# One pressure in a pumped double seal?

## 1. Model and conventions

- Two equal elastomer seals run side by side around a door. Outside: one permeating gas at pressure $p_a$. Inside: a chamber at negligible pressure, set to zero.
- Between the seals: a closed channel of length $L$, pumped through one port.
- Throughput is pressure times volume flow at one common temperature, counted positive toward the chamber for the load $Q$.
- Each seal has permeation conductance $G$, spread evenly along $L$. A length $dx$ with pressures $p_1$ and $p_2$ on its two sides passes $(G/L)(p_1-p_2)\,dx$.
- The port removes $S\,p_s$, where $p_s$ is the channel pressure at the port and $S$ is the net speed there.
- Further premises: steady state, no outgassing from the channel walls, no backflow from the pump.

A single seal passes $Q_1=G\,p_a$. This is the reference load.

## 2. The lumped result

Give the whole channel one pressure $p_0$. Gas entering through the outer seal leaves through the port or through the inner seal:

$$G(p_a-p_0)=S\,p_0+G\,p_0 .$$

Hence

$$p_0=\frac{G\,p_a}{S+2G},\qquad Q_0=G\,p_0=\frac{G^2p_a}{S+2G}.$$

Relative to the single seal,

$$\frac{Q_0}{Q_1}=\frac{G}{S+2G}\;\to\;\frac{G}{S}\qquad (S\gg G).$$

The load falls *to* the fraction $G/S$ of the single-seal load.

The assumption examined here is the single channel pressure.

## 3. Where the assumption enters

Let the pressure vary along the channel, with mean $\bar p$. The seals respond linearly to pressure, so their totals depend on the mean:

- inflow through the outer seal: $G(p_a-\bar p)$;
- outflow through the inner seal: $Q=G\bar p$;
- outflow through the port: $S\,p_s$.

The balance becomes

$$G(p_a-\bar p)=S\,p_s+G\,\bar p .$$

Two different pressures appear. The pump acts on $p_s$, the seals on $\bar p$. The lumped derivation sets $\bar p=p_s$, and this is the one place where uniformity is used.

Define the mismatch $\Delta=\bar p-p_s$. Put $p_s=\bar p-\Delta$ into the balance:

$$\bar p=\frac{G\,p_a+S\Delta}{S+2G},\qquad
Q=Q_0+\frac{G\,S\,\Delta}{S+2G}.$$

No approximation has been made in this step. What remains is to find $\Delta$.

## 4. The first correction

**Flow law.** Let the channel carry throughput $J=-c\,dp/dx$, with $c$ independent of pressure. The channel cut open and used end to end would have conductance $C=c/L$.

**Coordinate.** Measure $x$ from the point farthest from the port. Each of the two arms covers $0\le x\le L/2$, with the port at $x=L/2$. By symmetry $J(0)=0$.

**Local balance.** Gas enters through the outer seal and leaves through the inner one:

$$\frac{dJ}{dx}=\frac{G}{L}(p_a-p)-\frac{G}{L}\,p=\frac{G}{L}(p_a-2p).$$

**First step of iteration.** On the right, replace $p$ by the lumped value $p_0$. Since

$$p_a-2p_0=\frac{S\,p_a}{S+2G}=\frac{S\,p_0}{G},$$

the net feed per length is $S\,p_0/L$. Integrate once from the far point:

$$J(x)=\frac{S\,p_0}{L}\,x .$$

Integrate again, back from the port:

$$p(x)-p_s=\frac{S\,p_0}{2cL}\left(\frac{L^2}{4}-x^2\right).$$

**Mean.** Over one arm the mean of $x^2$ is $L^2/12$, so the bracket averages to $L^2/6$:

$$\Delta=\frac{S\,p_0\,L}{12\,c}=\frac{S\,p_0}{12\,C}.$$

**Load.** Insert this in the result of section 3 and use $Q_0=G\,p_0$:

$$\boxed{\,Q\simeq Q_0(1+\varepsilon),\qquad \varepsilon=\frac{S^2}{12\,C\,(S+2G)}\,}$$

For $S\gg G$ this is $\varepsilon\to S/(12C)$.

**Origin of the 12.** Each arm has conductance $2C$, and the two in parallel have $4C$. If all the gas entered at the far point, the drop would be $S p_0/(4C)$. Even feeding gives a mean drop one third as large.

## 5. Is a large correction still a valid one?

The correction $\varepsilon$ can exceed one. To find out whether the first step can then be trusted, solve the local balance without iteration.

The equation is $c\,p''=(G/L)(2p-p_a)$. With

$$\theta^2=\frac{G}{2C},\qquad u=\frac{2x}{L},$$

the solution that is symmetric about the far point is

$$p=\frac{p_a}{2}-B\cosh(\theta u).$$

The port condition, two arms delivering $S\,p_s$, reads $-4C\,dp/du=S\,p$ at $u=1$. It fixes

$$B=\frac{S\,p_a/2}{S\cosh\theta+(2G/\theta)\sinh\theta}.$$

Average $p$ over $0\le u\le1$, multiply by $G$, and write $t=\tanh\theta/\theta$:

$$Q=\frac{G\,p_a}{2}\;\frac{S(1-t)+2Gt}{S+2Gt}.$$

Divide by $Q_0$ and collect terms:

$$\frac{Q}{Q_0}=1+\frac{S^2(1-t)}{2G\,(S+2Gt)} .$$

Two consequences follow.

**Sign.** For $\theta>0$, $\tanh\theta<\theta$, so $t<1$. Within this model the pressure drop along the channel raises the load for every positive $S$, $G$ and $C$.

**Small parameter.** Expand $1-t=\theta^2/3-2\theta^4/15+\dots$. The leading term returns $\varepsilon$ as boxed. With the next term, the second part of $Q/Q_0$ is

$$\varepsilon\left[1-\frac{G}{5C}+\frac{G^2}{3C(S+2G)}+\dots\right].$$

The expansion runs in $G/C$, not in $S/C$. At this order the relative error of $\varepsilon$ lies between $G/(30C)$ and $G/(5C)$ in size, whatever the speed. So $\varepsilon$ may be far above one and still be accurate, provided $G\ll C$.

The reason is visible in the iteration. Replacing $p$ by $p_0$ in the feed $p_a-2p$ requires the channel pressure to be small against $p_a$, or close to $p_0$. It does not require the channel pressure to be uniform.

## 6. What the correction does to the scaling

For $G\ll S$ and $G\ll C$,

$$Q\simeq G^2p_a\left(\frac1S+\frac1{12C}\right)=\frac{G^2p_a}{S_{\rm eff}},\qquad
\frac1{S_{\rm eff}}=\frac1S+\frac1{12C}.$$

- $S\ll 12C$: the lumped law holds and the load falls as $1/S$.
- $S=12C$: the load is twice the lumped value.
- $S\gg 12C$: the load tends to a floor,

$$Q_\infty\simeq\frac{G^2p_a}{12C}.$$

The lumped formula sends $Q$ to zero as $S$ grows. The channel formula does not. Past $S=12C$ the suppression is set mainly by the channel, and the pump contributes the smaller of the two resistances.

## 7. Size in the setting

**System.** A model double fluoroelastomer door seal on a 300 mm transfer chamber. The outer side faces nitrogen at 10⁵ Pa and 296 K.

**Assumed model parameters.**

| Quantity | Assumed value |
|---|---|
| permeation conductance of each seal, $G$ | 10⁻⁶ cm³/s |
| net speed at the port, $S$ | 1000 cm³/s |
| channel length, $L$ | 900 mm |
| channel diameter, $d$ (round section) | 4 mm |
| molecular collision diameter, $\delta$ | 0.4 nm |

All results below are those of this model.

**Channel conductance.** For free-molecular flow with diffuse wall reflection in a long round channel, Knudsen's law gives

$$c=\frac{\pi d^3\bar v}{12},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .$$

With $m$ = 28 amu, the mean speed is 473 m/s. Then $C=c/L$ = 8.81 cm³/s, and the crossover speed $12C$ is 106 cm³/s. The assumed pump speed lies above it.

**Correction.**

$$\varepsilon=\frac{S^2}{12C(S+2G)}$$

evaluates to 9.46. The correction is larger than the lumped load it corrects.

| | Lumped | With channel drop |
|---|---|---|
| load $Q$ (Pa m³/s) | 1.00 × 10⁻¹⁶ | 1.05 × 10⁻¹⁵ |
| molecules per second, $Q/k_BT$ | 2.45 × 10⁴ | 2.56 × 10⁵ |
| fraction of single-seal load | 1.00 × 10⁻⁹ | 1.05 × 10⁻⁸ |

The true load of the model is 10.5 times the lumped one.

**Expansion check.** The small parameter gives $G/(5C)$ = 2.27 × 10⁻⁸. The closed form of section 5 and the first correction agree to better than one part in a million here.

**Flow-regime check.** The highest channel pressure is at the far point, 0.00152 Pa. The mean free path there,

$$\lambda=\frac{k_BT}{\sqrt2\,\pi\delta^2p},$$

is 3.78 m. It exceeds the channel diameter more than a hundredfold, so the free-molecular premise is consistent with the result.

**Sweep of pump speed.** All other parameters stay fixed.

| $S$ (cm³/s) | $Q_0/Q_1$, lumped | $Q/Q_1$, corrected |
|---|---|---|
| 10 | 1.00 × 10⁻⁷ | 1.09 × 10⁻⁷ |
| 100 | 1.00 × 10⁻⁸ | 1.95 × 10⁻⁸ |
| 1000 | 1.00 × 10⁻⁹ | 1.05 × 10⁻⁸ |
| 10000 | 1.00 × 10⁻¹⁰ | 9.56 × 10⁻⁹ |

Between the last two rows the speed rises by a factor of 10. The corrected load falls by a factor of 1.09.

Pump speed $S$ runs along the horizontal axis of the plot, which shows the lumped and corrected loads relative to the single seal, with $G$ = 10⁻⁶ cm³/s and $C$ = 8.81 cm³/s held fixed. The two curves run together at low speed and separate as $S$ approaches $12C$. Beyond it the lumped load keeps falling as $1/S$, while the corrected load levels off at the floor $G/(12C)$.

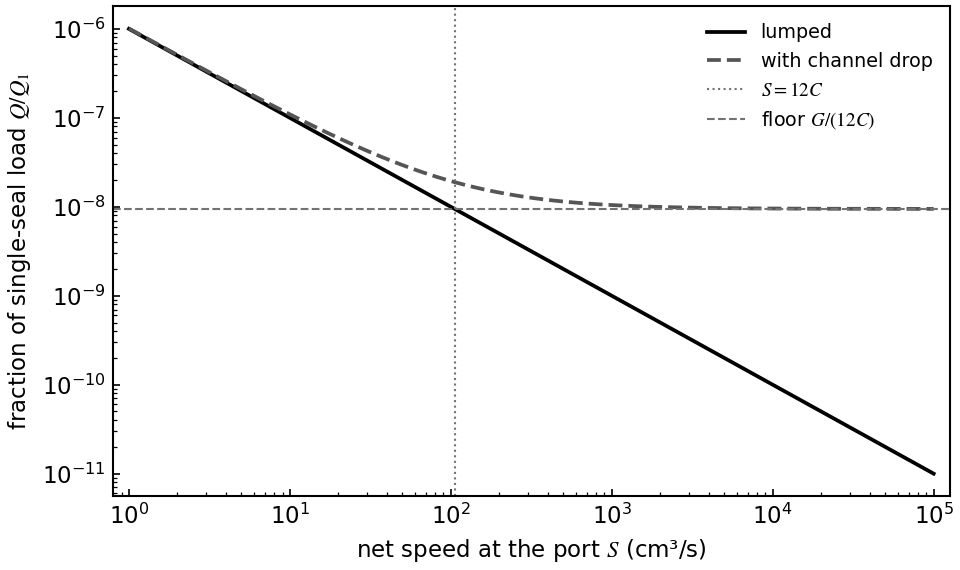

## 8. A gauge at the port misses it

From section 3,

$$p_s=\bar p-\Delta=\frac{G(p_a-2\Delta)}{S+2G}=p_0\left(1-\frac{2\Delta}{p_a}\right).$$

The port pressure differs from the lumped value by the relative amount $2\Delta/p_a$. In the model this is 1.89 × 10⁻⁸. The mean pressure, by contrast, has risen by the factor $1+\varepsilon$. A port reading that agrees with $p_0$ is therefore no evidence for a uniform channel.

A second gauge at the far point settles the matter. The parabola of section 4 has a mean drop equal to two thirds of its peak drop, so with far-point pressure $p_f$

$$\bar p=\frac{p_s+2p_f}{3},\qquad Q=\frac{G}{3}\,(p_s+2p_f).$$

In the model $p_s$ = 1.00 × 10⁻⁴ Pa and $p_f$ = 0.00152 Pa.

## 9. Restoring the lumped result

**More ports, same total speed.** Place $N$ equal ports at equal spacing, each with speed $S/N$. Midway between neighbours the flow vanishes by symmetry. Each port then serves its own sector, which obeys the one-port equations with

$$G\to\frac GN,\qquad S\to\frac SN,\qquad C\to NC .$$

The lumped loads of the sectors add up to the same $Q_0$. The correction becomes

$$\varepsilon_N=\frac{(S/N)^2}{12NC\,(S+2G)/N}=\frac{\varepsilon}{N^2}.$$

To bring $\varepsilon_N$ down to 0.1 in the model takes $N$ = 10 ports, with the long-channel law kept for each sector.

**Wider channel, one port.** Knudsen's law gives $C\propto d^3$, so $\varepsilon\propto d^{-3}$. The same target requires

$$d'=d\left(\frac{\varepsilon}{\varepsilon_{\rm target}}\right)^{1/3},$$

which is 18.2 mm.

**Faster pump.** For $S\gg G$, $\varepsilon$ grows in proportion to $S$. This moves the system farther from the lumped result, although the load itself still falls toward $Q_\infty$.

## 10. Worked problem: a blocked channel

*A displaced seal closes the channel at one point. The arms from the port to the blockage have lengths $a$ and $b$, with $a+b=L$. Find the first correction.*

The net feed per length is still $S\,p_0/L$ at lowest order, and no gas crosses the blockage. In an arm of length $a$, with $x$ measured from its closed end,

$$p-p_s=\frac{S\,p_0}{2cL}(a^2-x^2),\qquad \int_0^a(p-p_s)\,dx=\frac{S\,p_0\,a^3}{3cL}.$$

Add both arms and divide by $L$. Since $a^3+b^3=L^3-3abL$,

$$\Delta=\frac{S\,p_0}{3C}\left(1-\frac{3ab}{L^2}\right),\qquad
\varepsilon_{ab}=4\varepsilon\left(1-\frac{3ab}{L^2}\right).$$

- Blockage opposite the port, $a=b=L/2$: $\varepsilon_{ab}=\varepsilon$. Nothing changes, because no gas flowed through that point.
- Blockage beside the port, $a\to0$: $\varepsilon_{ab}\to4\varepsilon$. In the model the load is then 38.8 times the lumped value.

## 11. Summary

- The lumped formula identifies the pressure at the pump port with the mean pressure on the seals.
- Dropping this gives $Q\simeq Q_0\,[1+S^2/(12C(S+2G))]$ for one port on a closed channel.
- The correction is small when $S\ll12C$. It is accurate when $G\ll C$, even if it is large.
- In the model door seal it multiplies the load by 10.5, and the suppression is 1.05 × 10⁻⁸ in place of 1.00 × 10⁻⁹.